# Exchange-correlation potential energy from the system-averaged hole

The quantity I want is $W_{xc}=V_{ee}-U$: the expectation value of the electron-electron repulsion minus the classical Coulomb energy of the density. I will show that it depends on the exchange-correlation hole through one function of one distance. Then I work that function out for a two-electron determinant and put in Li$^+$.

## Conventions and premises

I use Hartree atomic units: lengths in bohr, energies in hartree, densities in bohr$^{-3}$. Densities are number densities, summed over spin. The premises are:

1. $\Psi(\mathbf r_1\sigma_1,\dots,\mathbf r_N\sigma_N)$ is antisymmetric and normalised to 1, with $N\ge 2$.
2. The electrons repel each other through $1/|\mathbf r-\mathbf r'|$.
3. $V_{ee}$ and $U$, defined below, are finite.

The density and the pair density are

$$n(\mathbf r)=N\sum_{\sigma_1\dots\sigma_N}\int|\Psi(\mathbf r\sigma_1,\mathbf r_2\sigma_2,\dots)|^2\,d^3r_2\cdots d^3r_N,$$

$$P(\mathbf r,\mathbf r')=N(N-1)\sum_{\sigma_1\dots\sigma_N}\int|\Psi(\mathbf r\sigma_1,\mathbf r'\sigma_2,\mathbf r_3\sigma_3,\dots)|^2\,d^3r_3\cdots d^3r_N .$$

For $N=2$ no spatial integral remains in $P$. Integrating $P$ over its second argument reproduces the integral in $n$, with a different prefactor:

$$\int P(\mathbf r,\mathbf r')\,d^3r'=(N-1)\,n(\mathbf r),\qquad \iint P\,d^3r\,d^3r'=N(N-1).$$

I define the hole $n_{xc}(\mathbf r,\mathbf r')$ around a reference electron at $\mathbf r$ by

$$P(\mathbf r,\mathbf r')=n(\mathbf r)\,[\,n(\mathbf r')+n_{xc}(\mathbf r,\mathbf r')\,].$$

Where $n(\mathbf r)=0$, the first integral above and $P\ge 0$ force $P(\mathbf r,\mathbf r')=0$ for almost every $\mathbf r'$. I set $n_{xc}=0$ there, and such points contribute nothing to any integral below.

Integrating the definition over $\mathbf r'$ gives $(N-1)n(\mathbf r)=n(\mathbf r)[N+\int n_{xc}\,d^3r']$. Hence, wherever $n(\mathbf r)>0$,

$$\int n_{xc}(\mathbf r,\mathbf r')\,d^3r'=-1 .$$

## From the operator to the hole

The repulsion operator has $N(N-1)/2$ pair terms. Antisymmetry makes $|\Psi|^2$ symmetric under exchange of electrons, so all pair terms have the same expectation value. With the normalisation of $P$ this reads

$$V_{ee}=\frac12\iint\frac{P(\mathbf r,\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' .$$

The classical energy is

$$U=\frac12\iint\frac{n(\mathbf r)\,n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' .$$

Both are finite, so I may subtract them under one integral sign:

$$W_{xc}=V_{ee}-U=\frac12\iint\frac{n(\mathbf r)\,n_{xc}(\mathbf r,\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' .$$

The factor $1/2$ comes from counting each pair once, while $P$ counts ordered pairs.

Before I reorder the integrals I check absolute convergence. Since $n(\mathbf r)n_{xc}(\mathbf r,\mathbf r')=P(\mathbf r,\mathbf r')-n(\mathbf r)n(\mathbf r')$ and both terms on the right are built from non-negative functions,

$$|n(\mathbf r)\,n_{xc}(\mathbf r,\mathbf r')|\le P(\mathbf r,\mathbf r')+n(\mathbf r)n(\mathbf r').$$

The integral of the absolute value is therefore at most $V_{ee}+U$, which is finite. Fubini's theorem now allows any order of integration.

## Averaging over directions and over the density

I replace $\mathbf r'$ by the separation $\mathbf u=\mathbf r'-\mathbf r$ at fixed $\mathbf r$. This shift has unit Jacobian. In spherical coordinates $d^3u=u^2\,du\,d\Omega_u$, and the interaction $1/u$ does not depend on the direction of $\mathbf u$:

$$W_{xc}=\frac12\int d^3r\,n(\mathbf r)\int_0^\infty du\,u^2\,\frac1u\int d\Omega_u\,n_{xc}(\mathbf r,\mathbf r+\mathbf u).$$

The angular integral is $4\pi$ times the spherical average

$$n_{xc}^{\rm sph}(\mathbf r,u)=\frac1{4\pi}\int d\Omega_u\,n_{xc}(\mathbf r,\mathbf r+\mathbf u).$$

Hence

$$W_{xc}=2\pi\int_0^\infty du\,u\int d^3r\,n(\mathbf r)\,n_{xc}^{\rm sph}(\mathbf r,u).$$

The inner integral is $N$ times the system average

$$\langle n_{xc}(u)\rangle=\frac1N\int n(\mathbf r)\,n_{xc}^{\rm sph}(\mathbf r,u)\,d^3r,$$

and the result follows:

$$\boxed{\,V_{ee}-U=2\pi N\int_0^\infty u\,\langle n_{xc}(u)\rangle\,du\,}$$

The sum rule survives the averaging. I multiply it by $n(\mathbf r)/N$, integrate over $\mathbf r$ and use the same coordinates:

$$4\pi\int_0^\infty u^2\,\langle n_{xc}(u)\rangle\,du=-1 .$$

For the design of a functional, two consequences matter:

- Two pair densities with the same $N$ and the same $\langle n_{xc}(u)\rangle$ have the same $W_{xc}$, however their holes differ point by point.
- An error $\delta n_{xc}(\mathbf r,\mathbf r+\mathbf u)$ that averages to zero over the directions of $\mathbf u$, or whose spherical average cancels between different $\mathbf r$ under the weight $n(\mathbf r)$, leaves $W_{xc}$ unchanged.

## Where the coupling constant enters

$W_{xc}$ is a potential energy. The density functional $E_{xc}$ also contains a kinetic part, and the adiabatic connection brings it in. Here I add a premise: for every $\lambda$ between 0 and 1 there is a normalised ground state $\Psi_\lambda$ of

$$\hat H_\lambda=\hat T+\lambda\hat V_{ee}+\sum_i v_\lambda(\mathbf r_i)$$

with the same density $n$. It is differentiable in $\lambda$, and $\Psi_0$ is a single determinant.

Let $F_\lambda=\langle\Psi_\lambda|\hat T+\lambda\hat V_{ee}|\Psi_\lambda\rangle$. Its derivative is

$$\frac{dF_\lambda}{d\lambda}=\langle\Psi_\lambda|\hat V_{ee}|\Psi_\lambda\rangle+2\,{\rm Re}\,\langle\partial_\lambda\Psi_\lambda|\hat T+\lambda\hat V_{ee}|\Psi_\lambda\rangle .$$

In the second term I write $\hat T+\lambda\hat V_{ee}=\hat H_\lambda-\sum_i v_\lambda(\mathbf r_i)$. The part with $\hat H_\lambda$ is the eigenvalue times $\partial_\lambda\langle\Psi_\lambda|\Psi_\lambda\rangle=0$. The part with $v_\lambda$ is $-\int v_\lambda\,\partial_\lambda n\,d^3r=0$, because the density is held fixed. The first term remains.

With $T_s=F_0$ and $E_{xc}=F_1-T_s-U$, integration over $\lambda$ gives

$$E_{xc}=\int_0^1\big(\langle\Psi_\lambda|\hat V_{ee}|\Psi_\lambda\rangle-U\big)\,d\lambda=2\pi N\int_0^\infty u\left[\int_0^1\langle n_{xc}^{\lambda}(u)\rangle\,d\lambda\right]du .$$

The boxed formula was applied at each $\lambda$, with the hole of $\Psi_\lambda$ and the unscaled interaction $1/u$. At $\lambda=0$ the hole is the exchange hole $n_x$, and the boxed expression is the exchange energy $E_x$.

## The hole of a $1s^2$ determinant

I take two electrons of opposite spin in the orbital

$$\phi(r)=\sqrt{\frac{\zeta^3}{\pi}}\;e^{-\zeta r},\qquad \rho(r)=\phi^2(r)=\frac{a^3}{8\pi}\,e^{-ar},\qquad a=2\zeta .$$

The spatial part of the determinant is $\phi(r_1)\phi(r_2)$, multiplied by a normalised spin singlet. So $n=2\rho$ and $P(\mathbf r,\mathbf r')=2\rho(r)\rho(r')$, which integrates to $N(N-1)=2$. Solving the definition of the hole gives

$$n_x(\mathbf r,\mathbf r')=\frac{2\rho(r)\rho(r')}{2\rho(r)}-2\rho(r')=-\rho(r').$$

This hole stays centred on the nucleus wherever the reference electron is. Its average over the directions of $\mathbf u$ is thus a real step. Let $\mu$ be the cosine of the angle between $\mathbf r$ and $\mathbf u$, and $s=|\mathbf r+\mathbf u|$. From $s^2=r^2+u^2+2ru\mu$ I get $s\,ds=ru\,d\mu$, and

$$n_x^{\rm sph}(r,u)=-\frac{1}{2ru}\int_{|r-u|}^{r+u}s\,\rho(s)\,ds .$$

With the antiderivative $\int s\,e^{-as}ds=-(1+as)e^{-as}/a^2$ this becomes

$$n_x^{\rm sph}(r,u)=-\frac{a}{16\pi ru}\Big[(1+a|r-u|)e^{-a|r-u|}-(1+a(r+u))e^{-a(r+u)}\Big].$$

Now the density weight. Since $n/N=\rho$, I integrate with $4\pi r^2\rho(r)$ and set $x=ar$, $t=au$:

$$\langle n_x(u)\rangle=-\frac{a^3}{32\pi t}\,j(t),$$

$$j(t)=\int_0^\infty x\,e^{-x}\Big[(1+|x-t|)e^{-|x-t|}-(1+x+t)e^{-x-t}\Big]dx .$$

I split the first term at $x=t$ and put $x=t+y$ in the outer part. The three pieces are

$$e^{-t}\int_0^t x(1+t-x)\,dx=e^{-t}\left(\frac{t^2}{2}+\frac{t^3}{6}\right),$$

$$e^{-t}\int_0^\infty(t+y)(1+y)e^{-2y}dy=e^{-t}\left(\frac12+\frac{3t}{4}\right),$$

$$-e^{-t}\int_0^\infty x(1+x+t)e^{-2x}dx=-e^{-t}\left(\frac12+\frac t4\right).$$

Their sum is $j(t)=\frac t2e^{-t}\left(1+t+\frac{t^2}{3}\right)$, so

$$\langle n_x(u)\rangle=-\frac{a^3}{64\pi}\,e^{-au}\left(1+au+\frac{a^2u^2}{3}\right).$$

The sum rule checks the prefactor: $4\pi\int_0^\infty u^2\langle n_x\rangle du=-\frac1{16}(2+6+8)=-1$.

The energy follows from the boxed formula with $N=2$:

$$W_x=4\pi\int_0^\infty u\,\langle n_x(u)\rangle\,du=-\frac{a}{16}(1+2+2)=-\frac{5a}{16}=-\frac{5\zeta}{8}.$$

## A check that avoids the hole

I compute $V_{ee}$ directly. For this determinant $V_{ee}=\iint\rho(r)\rho(r')/|\mathbf r-\mathbf r'|\,d^3r\,d^3r'$. The angular average of $1/|\mathbf r-\mathbf r'|$ is the inverse of the larger radius. The regions $r'<r$ and $r'>r$ contribute equally, so

$$V_{ee}=2\int_0^\infty4\pi r\,\rho(r)\,q(r)\,dr,\qquad q(r)=\int_0^r4\pi s^2\rho(s)\,ds=1-e^{-ar}\left(1+ar+\frac{a^2r^2}{2}\right).$$

The radial integral gives

$$V_{ee}=a\left(1-\frac14-\frac14-\frac3{16}\right)=\frac{5a}{16}=\frac{5\zeta}{8}.$$

Because $n=2\rho$, the classical energy is $U=\frac12\cdot4\,V_{ee}=2V_{ee}$. The difference is $V_{ee}-U=-5\zeta/8$, in agreement with the hole.

## The exponent

For a point nucleus of charge $Z$ at rest, $\phi'=-\zeta\phi$ gives the kinetic energy $\zeta^2/2$ per electron, and $\int\rho/r\,d^3r=\zeta$ gives the attraction $-Z\zeta$ per electron. The energy of the determinant is

$$E(\zeta)=\zeta^2-2Z\zeta+\frac58\zeta .$$

Its derivative vanishes at $\zeta=Z-\frac5{16}$, and the second derivative is $2>0$, so this is the minimum.

The orbital $\phi$ is also the ground orbital of a single electron in the potential $-\zeta/r$. The determinant is therefore the non-interacting ground state for its own density, and $W_x$ is the exchange energy $E_x$ of that density. It is the $\lambda=0$ end of the adiabatic connection.

## Numerical illustration: Li$^+$

For $Z=3$ the exponent is $\zeta=$ 2.6875 bohr$^{-1}$. To see which separations build up the energy, I integrate the boxed formula up to a distance $u$. With $t=2\zeta u$, the fraction of $W_x$ collected is

$$f(u)=\frac15\int_0^{t}x\,e^{-x}\left(1+x+\frac{x^2}{3}\right)dx=1-e^{-t}\left(1+t+\frac{2t^2}{5}+\frac{t^3}{15}\right).$$

| $u$ (bohr) | $\langle n_x(u)\rangle$ (bohr$^{-3}$) | $f(u)$ |
|---|---|---|
| 0.25 | −0.593 | 0.158 |
| 0.5 | −0.320 | 0.464 |
| 1.0 | −0.0572 | 0.869 |

The complete integral and its two direct parts are:

- $V_{ee}=$ 1.6797 hartree
- $U=$ 3.3594 hartree
- $V_{ee}-U=2\pi N\int_0^\infty u\langle n_x(u)\rangle du=$ −1.6797 hartree, or −45.71 eV

This is the exchange energy of the model density of Li$^+$ with the screened exponent.

The integrand $2\pi N u\langle n_x(u)\rangle$ of the boxed formula is plotted against the separation $u$ for this density, with $N=2$ and $\zeta=$ 2.6875 bohr$^{-1}$ held fixed. It starts from zero, is most negative at $u=$ 0.39 bohr and has almost vanished at 2 bohr. The signed area under the curve, continued to large $u$, is $V_{ee}-U$.

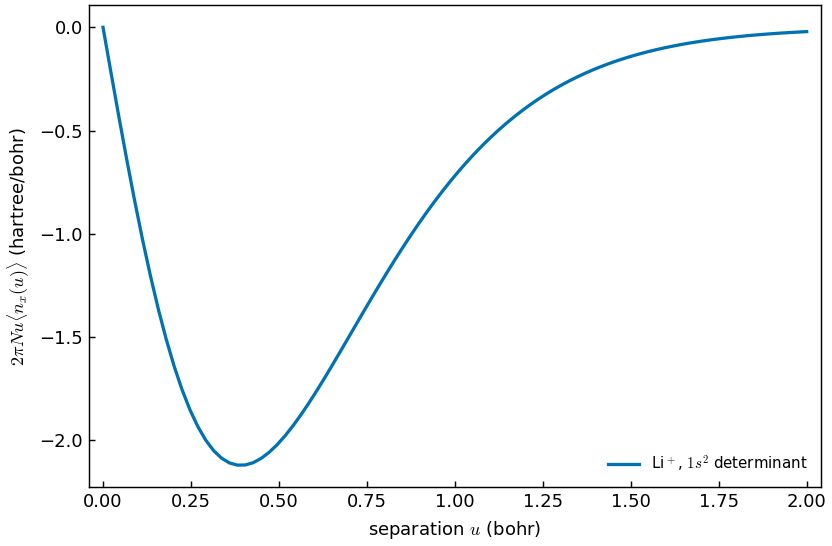

